QUESTION

What does the exponential in η do for the dissociation limit of a Kołos–Wolniewicz function?

I am comparing the James–Coolidge and Kołos–Wolniewicz expansions for the ground state of H₂. Both multiply an exponential by a polynomial in the elliptic coordinates ξ, η and the distance r₁₂. The James–Coolidge exponential contains ξ alone, while the Kołos–Wolniewicz one contains η as well. But η runs over a finite interval, where a polynomial can imitate an exponential as closely as one likes. So what is gained? Can a polynomial of fixed degree describe separated atoms, and if not, how fast must the degree grow with the bond length R? I would like a derivation, and numbers for a case as simple as H₂⁺.

ANSWER

A single Kołos–Wolniewicz term reproduces the Heitler–London function at every R, so it goes over into two hydrogen atoms. In a James–Coolidge expansion without r₁₂, the polynomial in η has to imitate a hyperbolic cosine whose argument grows in proportion to R, and at fixed degree it ceases to bind the electrons as R → ∞. If you use the Taylor polynomial, the degree needed grows linearly with R. If the coefficients of this expansion without r₁₂ are free, a degree of order √R is necessary and one of order √R ln R is sufficient.

1. Premises and conventions

I use atomic units (bohr, hartree) and the nonrelativistic Hamiltonian with two nuclei A and B of unit charge clamped at distance R. The number of electrons Nₑ is 2 for H₂ and 1 for H₂⁺:

H = Σᵢ (−½∇ᵢ² − 1/rᵢA − 1/rᵢB) + 1/r₁₂ + 1/R.

The term 1/r₁₂ is absent for H₂⁺. Trial functions are real, and their energy is E = ⟨ψ|H|ψ⟩/⟨ψ|ψ⟩. A hydrogen atom in its 1s state has energy −1/2. I say that a family of trial functions reaches the dissociation limit if it contains, for each R, a member such that E → −Nₑ/2 as R → ∞.

The elliptic coordinates of an electron are the azimuth φ about the axis and

ξ = (rA + rB)/R,   η = (rA − rB)/R,

with ξ ≥ 1 and −1 ≤ η ≤ 1. Solving for the distances gives

rA = R(ξ + η)/2,   rB = R(ξ − η)/2.   (1)

The segment between the nuclei is ξ = 1, with A at η = −1 and B at η = 1. The volume element and the nuclear attraction are

dV = (R³/8)(ξ² − η²) dξ dη dφ,
1/rA + 1/rB = 4ξ/[R(ξ² − η²)].   (2)

Let ρ = 2r₁₂/R, and let P₁₂ exchange the electrons. The James–Coolidge (JC) function for the singlet ground state is the finite sum

(1 + P₁₂) exp[−α(ξ₁ + ξ₂)] Σ c ξ₁^λ ξ₂^μ η₁^j η₂^k ρ^p,

with a coefficient c for each set of non-negative integer powers and with j + k even. The Kołos–Wolniewicz (KW) function is

(1 + P₁₂) exp(−αξ₁ − α′ξ₂) Σ c ξ₁^λ ξ₂^μ η₁^j η₂^k ρ^p [exp(βη₁ + β′η₂) + (−1)^(j+k) exp(−βη₁ − β′η₂)].

Here α and α′ are positive. Inversion through the midpoint reverses both η and leaves the ξ and ρ unchanged, so both functions are gerade. For α′ = α and β = β′ = 0 the bracket is 2 for even j + k and 0 for odd j + k, and KW reduces to JC. By the degree n I mean the highest power of either η in the polynomial.

2. One KW term is the Heitler–London function

Take 1s orbitals with exponent z, and put

a = zR/2.

With electron 1 on A and electron 2 on B, equation (1) gives

exp[−z(r₁A + r₂B)] = exp[−a(ξ₁ + ξ₂)] exp[−a(η₁ − η₂)].

Exchanging the electrons reverses the sign of η₁ − η₂. The sum of the two products is the Heitler–London function,

exp[−z(r₁A + r₂B)] + exp[−z(r₁B + r₂A)] = 2 exp[−a(ξ₁ + ξ₂)] cosh[a(η₁ − η₂)].   (3)

Up to normalisation this is the KW term with all powers zero and

α = α′ = β = −β′ = zR/2.

The one-electron counterpart of that term is the Guillemin–Zener function,

ψ = exp(−αξ) cosh(βη).   (4)

By (1), at α = β = a it equals ½[exp(−zrA) + exp(−zrB)], the gerade sum of two 1s orbitals. The one-electron counterpart of JC is exp(−αξ) times a polynomial that is even in η.

Both separated-atom functions can be written as

F = exp(−a Σᵢ ξᵢ) cosh(Xt),   −1 ≤ t ≤ 1,   (5)

where t = (η₁ − η₂)/2 and X = zR for H₂, while t = η and X = zR/2 for H₂⁺. The exponential in ξ is constant along the segment between the nuclei. On that segment it is therefore the factor cosh(Xt) that places the electrons at the nuclei, by being cosh X times larger there than at the midpoint. KW has this factor built in, and JC must build it from powers of η or, for H₂, of ρ.

3. That term reaches the dissociation limit

Set z = 1, and let χA = exp(−rA)/√π and χB = exp(−rB)/√π. Since χAχB = exp(−Rξ)/π, integration with (2) gives

S = ⟨χA|χB⟩ = (1 + R + R²/3) exp(−R),
⟨χB|1/rB|χA⟩ = (1 + R) exp(−R).

Write Φ = χA(1)χB(2) and Φ′ = P₁₂Φ. Each orbital solves the Schrödinger equation of its own atom, so

HΦ = (−1 + W)Φ,   W = 1/R + 1/r₁₂ − 1/r₁B − 1/r₂A.

Because H commutes with P₁₂, the energy of Φ + Φ′ is

E = −1 + (⟨Φ|W|Φ⟩ + ⟨Φ′|W|Φ⟩)/(1 + S²).

By Newton's shell theorem, a spherical cloud of unit charge produces a potential of at most 1/d at distance d from its centre. Hence the expectation values of 1/r₁B and 1/r₂A in Φ are at most 1/R. Applying the theorem to both clouds in turn gives the same bound for 1/r₁₂. Thus ⟨Φ|W|Φ⟩ → 0.

In the exchange element, the constant 1/R contributes S²/R. Each attraction contributes −S(1 + R) exp(−R). The Cauchy–Schwarz inequality and the symmetry of r₁₂ give

0 ≤ ⟨Φ′|1/r₁₂|Φ⟩ ≤ ⟨Φ|1/r₁₂|Φ⟩ ≤ 1/R.

So the exchange element vanishes too, and E → −1. For H₂⁺ we have HχA = (−1/2 + 1/R − 1/rB)χA, and the same integrals give E → −1/2.

Any KW expansion that includes the term with all powers zero, and whose exponents may vary with R, therefore reaches the dissociation limit. The same holds for the Guillemin–Zener function.

4. A polynomial of fixed degree does not reach it

Let ψ be a polynomial of degree at most n in each η. Its coefficients may be any functions of the ξ and of R for which the norm and the kinetic energy are finite. This covers every JC function without powers of ρ, however α and the coefficients are optimised.

Choose one electron, and let D(ξ, η) be ψ² integrated over its azimuth and over the coordinates of the other electron, if there is one. At fixed ξ, D is a non-negative polynomial in η of degree at most 2n. By (2),

⟨1/rA + 1/rB⟩ = (4/R) ∫∫ ξ D dξ dη / ∫∫ (ξ² − η²) D dξ dη.   (6)

The attraction can stay finite as R → ∞ if D crowds towards ξ = 1, η = ±1, where ξ² − η² vanishes. The degree limits this crowding, as follows.

The Gauss–Legendre rule with n + 2 nodes has positive weights and integrates polynomials up to degree 2n + 3 without error. It therefore applies to both D and (1 − η²)D. Its nodes are the zeros of the Legendre polynomial of degree n + 2, and they lie symmetrically about zero. Call the largest one cos θ₁. At every node 1 − η² ≥ sin²θ₁ and D ≥ 0, so

∫ (1 − η²) D dη ≥ sin²θ₁ ∫ D dη.

Bruns' inequality for the zeros of the Legendre polynomial of degree ν states that θ₁ > π/(2ν + 1). Put ν = n + 2, and use sin θ ≥ 2θ/π for 0 ≤ θ ≤ π/2. Then

sin²θ₁ > 4/(2n + 5)².

Since ξ ≥ 1, we also have ξ² − η² ≥ ξ²(1 − η²) ≥ ξ(1 − η²). The denominator of (6) thus exceeds 4/(2n + 5)² times the integral in its numerator, and

⟨1/rA + 1/rB⟩ < (2n + 5)²/R.

This holds for each electron. The kinetic energy and the electron repulsion are positive, so dropping them leaves a lower bound:

E > [1 − Nₑ(2n + 5)²]/R.   (7)

At fixed n the right side tends to zero. The energy cannot approach −Nₑ/2, or any other negative value.

The same bound tells how fast n must grow. To have E ≤ −Nₑ/2 + Δ, with a fixed tolerance Δ < Nₑ/2, we need

(2n + 5)² > (1/2 − Δ/Nₑ) R.   (8)

So the degree must grow at least as fast as a constant times √R.

5. What the powers of r₁₂ change

An electron has axial coordinate Rξη/2, measured from the midpoint, and distance Rσ/2 from the axis, where σ = √[(ξ² − 1)(1 − η²)]. The law of cosines then gives

ρ² = ξ₁² + ξ₂² + η₁² + η₂² − 2 − 2ξ₁ξ₂η₁η₂ − 2σ₁σ₂ cos(φ₁ − φ₂).

Suppose the expansion contains even powers of ρ up to ρ^p, and no odd ones. Count σ₁ as being of degree one in η₁, so that ψ² has degree at most 2(n + p). Integration over φ₁ removes the odd powers of the cosine, and with them the odd powers of σ₁. What remains is again a non-negative polynomial in η₁. Hence (7) and (8) hold with n + p in place of n.

For an expansion that includes odd powers of ρ, take a fixed, linearly independent set of terms and hold α fixed. Each term is then a function of the ξ, η and φ with no further dependence on R. Changing R rescales all lengths, so the normalised kinetic matrix elements are constants divided by R², and the normalised potential matrix elements are constants divided by R. The normalised overlap matrix is constant. Every root of the secular equation therefore tends to zero, and this family also misses the dissociation limit.

6. The Taylor polynomial needs a degree linear in R

Now let the degree grow with R. Take n even, and write m = n + 2 for the first omitted power in

cosh(Xt) = Σ (Xt)^k/k!,   k = 0, 2, 4, …

All terms are non-negative, so the remainder is largest at |t| = 1. It is at least its first term, and Lagrange's form of the remainder bounds it from above:

X^m/m! ≤ largest remainder ≤ (X^m/m!) cosh X.

For H₂ the first omitted term is (zR)^(n+2)/(n+2)!.

A constant factor in a wave function has no effect on its energy, so I measure the remainder against the peak value cosh X. Define, for even k,

vₖ = X^k/(k! cosh X).

These weights are positive and sum to 1, and the largest relative error is the sum of vₖ over k ≥ m. The operator X d/dX multiplies X^k by k. Applying it once and twice to ln cosh X therefore gives the mean and the variance of k under these weights:

mean = X tanh X,
variance = X tanh X + X²/cosh²X < X + 1.   (9)

By the Bienaymé–Chebyshev inequality, for any fixed q > 0 the total weight farther than qX from the mean is less than (X + 1)/(qX)², which tends to zero. Also, the mean divided by X tends to 1. So the relative error tends to 1 if m ≤ (1 − q)X, and to 0 if m ≥ (1 + q)X.

For any fixed relative error between 0 and 1, the least sufficient Taylor degree thus obeys n/X → 1. Asymptotically,

n ∼ zR for H₂,   n ∼ zR/2 for H₂⁺.   (10)

7. Free coefficients need less

The JC coefficients are not tied to their Taylor values, so (10) is not a lower bound for the JC family. To construct a polynomial of lower degree, put t = cos θ and use the generating function of the modified Bessel functions Iₖ,

exp(X cos θ) = I₀(X) + 2 Σ Iₖ(X) cos kθ,   k = 1, 2, 3, …

The Chebyshev polynomials are Tₖ(t) = cos kθ. Keeping the part that is even in t gives

cosh(X cos θ)/cosh X = Σ wₖ cos kθ = Σ wₖ Tₖ(t),   k = 0, 2, 4, …,   (11)

with w₀ = I₀(X)/cosh X and wₖ = 2Iₖ(X)/cosh X for k ≥ 2. These weights are positive, and setting θ = 0 shows that they sum to 1. Differentiating twice at θ = 0 gives

Σ k² wₖ = X tanh X.

Compare this with (9). The quantity that was the mean of k for the Taylor weights is the mean of k² for the Chebyshev weights, so the root-mean-square degree is now at most √X.

To bound the tail, note that (11) holds for complex θ, and put θ = is with s real. The slope of ln cosh is at most 1, so

Σ wₖ cosh ks = cosh(X cosh s)/cosh X ≤ exp[X(cosh s − 1)].

Take X ≥ 1 and s = 1/√X. Then s ≤ 1 and cosh s − 1 ≤ s², so the right side is at most e. Since exp(ks) ≤ 2 cosh ks, it follows that Σ wₖ exp(ks) ≤ 2e.

For k ≥ m we have exp(−ks) ≤ exp(−ms). If m ≥ 2√X, we also have k² exp(−ks) ≤ m² exp(−ms), because this function decreases beyond k = 2√X. Multiply each inequality by wₖ exp(ks) and sum over k ≥ m:

Σ wₖ ≤ b,   Σ k² wₖ ≤ m² b,   where b = 2 exp(1 − m/√X).   (12)

On the interval, |Tₖ| ≤ 1 and |Tₖ′| ≤ k². Cutting (11) after degree n therefore reproduces cosh(Xt) to within b cosh X, and its derivative with respect to t to within m² b cosh X.

8. From the pointwise error to the energy

Set z = 1, and let Fₙ be the function (5) with cosh(Xt) replaced by this truncated Chebyshev series. An even polynomial in t is symmetric in the electrons and gerade, so Fₙ is a JC function of degree n with α = a.

Define Γ = exp[−a Σᵢ (ξᵢ − 1)]. Because X = Nₑa and cosh X ≤ exp X, the error obeys

|F − Fₙ| ≤ bΓ.

The gradients of rA and rB are unit vectors, so |∇ξ| and |∇η| are at most 2/R. Hence a|∇ξ| ≤ 1 and |∇ᵢt| ≤ 2/R, and the product rule gives

|∇ᵢ(F − Fₙ)| ≤ b[1 + (2/R)m²]Γ.

Integration with (2) gives the norm

‖Γ‖ = [π(1 + R + R²/3)]^(Nₑ/2),

which grows as R^Nₑ. Now choose m as the smallest even integer with

m ≥ 3√X ln X.   (13)

For X ≥ 2 this satisfies m ≥ 2√X, and (12) gives b ≤ 2e/X³. The norms of F − Fₙ and of its gradients are then at most of order R^(Nₑ−3) ln²R, which tends to zero for both molecules.

Hardy's inequality, ‖g/r‖ ≤ 2‖∇g‖, holds when r is the distance of an electron from a nucleus or from the other electron. It bounds every Coulomb matrix element by

|⟨f|1/r|g⟩| ≤ 2‖f‖ ‖∇g‖,

with a constant independent of R. The kinetic matrix elements are bounded by products of gradient norms. The function F is built from 1s orbitals, so its norm and gradient norms stay bounded, and its norm stays away from zero. The energies of Fₙ and F therefore differ by an amount that tends to zero. By section 3, Fₙ reaches the dissociation limit.

For expansions without r₁₂, (8) and (13) together show that a degree of order √R is necessary and a degree of order √R ln R is sufficient. With the KW exponential, degree zero is sufficient at all large R.

9. Energy formulas for H₂⁺

To compare the η factors directly, take ψ = exp(−αξ) g(η). For a function independent of φ,

|∇ψ|² = 4[(ξ² − 1)(∂ψ/∂ξ)² + (1 − η²)(∂ψ/∂η)²]/[R²(ξ² − η²)].

The factor ξ² − η² cancels against the volume element in both the kinetic and the potential energy. With the weight exp(−2αξ) on ξ ≥ 1, the averages of ξ, of ξ² and of α²(ξ² − 1) are, in that order,

1 + 1/(2α),   U = 1 + 1/α + 1/(2α²),   α + 1/2.

Define three integrals over −1 ≤ η ≤ 1:

N = ∫ g² dη,   M = ∫ η² g² dη,   K = ∫ (1 − η²) g′² dη.

Collecting the terms gives

E = 1/R + [CN + (2/R²)K]/(UN − M),   (14)

where C = (2α + 1)/R² − (4/R)[1 + 1/(2α)].

For the Guillemin–Zener choice g = cosh βη, write cosh²βη and sinh²βη as (cosh 2βη ± 1)/2 and integrate by parts:

N = 1 + sinh(2β)/(2β),
M = 1/3 + sinh(2β)/(2β) − cosh(2β)/(2β²) + sinh(2β)/(4β³),
K = cosh(2β)/2 − sinh(2β)/(4β) − 2β²/3.

For a polynomial g = Σ cⱼ η^j with even j ≤ n, the three integrals are quadratic forms in the coefficients, with matrices

Nⱼₖ = 2/(j + k + 1),   Mⱼₖ = 2/(j + k + 3),   Kⱼₖ = 4jk/[(j + k)² − 1].

The Taylor polynomial has cⱼ = β^j/j!. For optimised coefficients, the Rayleigh–Ritz method gives E − 1/R as the lowest root ε of

det[CN + (2/R²)K − ε(UN − M)] = 0,   (15)

where N, M and K now stand for the matrices.

10. Numerical illustration: H₂⁺ at R = 2 and 10 bohr

At each distance I minimise (14) for the Guillemin–Zener function with respect to α and β. I then hold α at that value and replace cosh βη by a polynomial of degree n, first its Taylor polynomial and then the optimised one from (15). All energies are in hartree and include the nuclear repulsion.

At R = 2 bohr the minimum lies at α = 1.354 and β = 0.919, with E = -0.602443. The polynomials give:

n    Taylor       optimised
0    -0.579623    -0.579623
2    -0.602327    -0.602386
4    -0.602442    -0.602453

At R = 10 bohr the minimum lies at α = 5.092 and β = 4.875, to be compared with the separated-atom value R/2 = 5. Its energy is E = -0.500529. The polynomials give:

n    Taylor       optimised
0    -0.271108    -0.271108
2    -0.435281    -0.447346
4    -0.486496    -0.497356
6    -0.498570    -0.500518
8    -0.500348    -0.500572

The Guillemin–Zener energy is not a lower bound for the optimised column, since cosh βη is itself a trial function.

Ask for an energy no more than 0.001 hartree above the Guillemin–Zener value. At R = 2 bohr, degree 2 meets this with either set of coefficients. At R = 10 bohr it takes degree 6 with optimised coefficients and degree 8 with Taylor coefficients. At that distance and this α, every polynomial of degree 4 or less lies above the energy −1/2 of a hydrogen atom and a distant proton, whereas the single Guillemin–Zener term lies 5.3 × 10⁻⁴ hartree below it.

The failure of a fixed degree, derived in section 4, shows when the energy (14) is followed out to large R. The figure does this for cosh βη and for its Taylor polynomials of degree n, with the exponents set to their separated-atom values α = β = R/2 instead of being optimised. The Guillemin–Zener energy settles at −1/2, while each polynomial follows it only up to some distance and then rises towards zero; a higher degree merely postpones the departure.

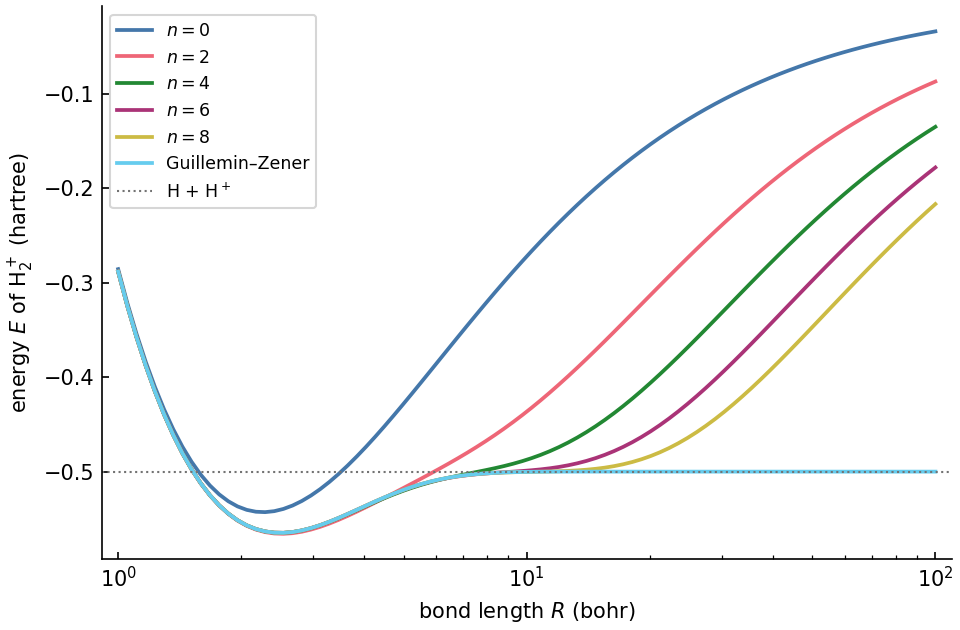

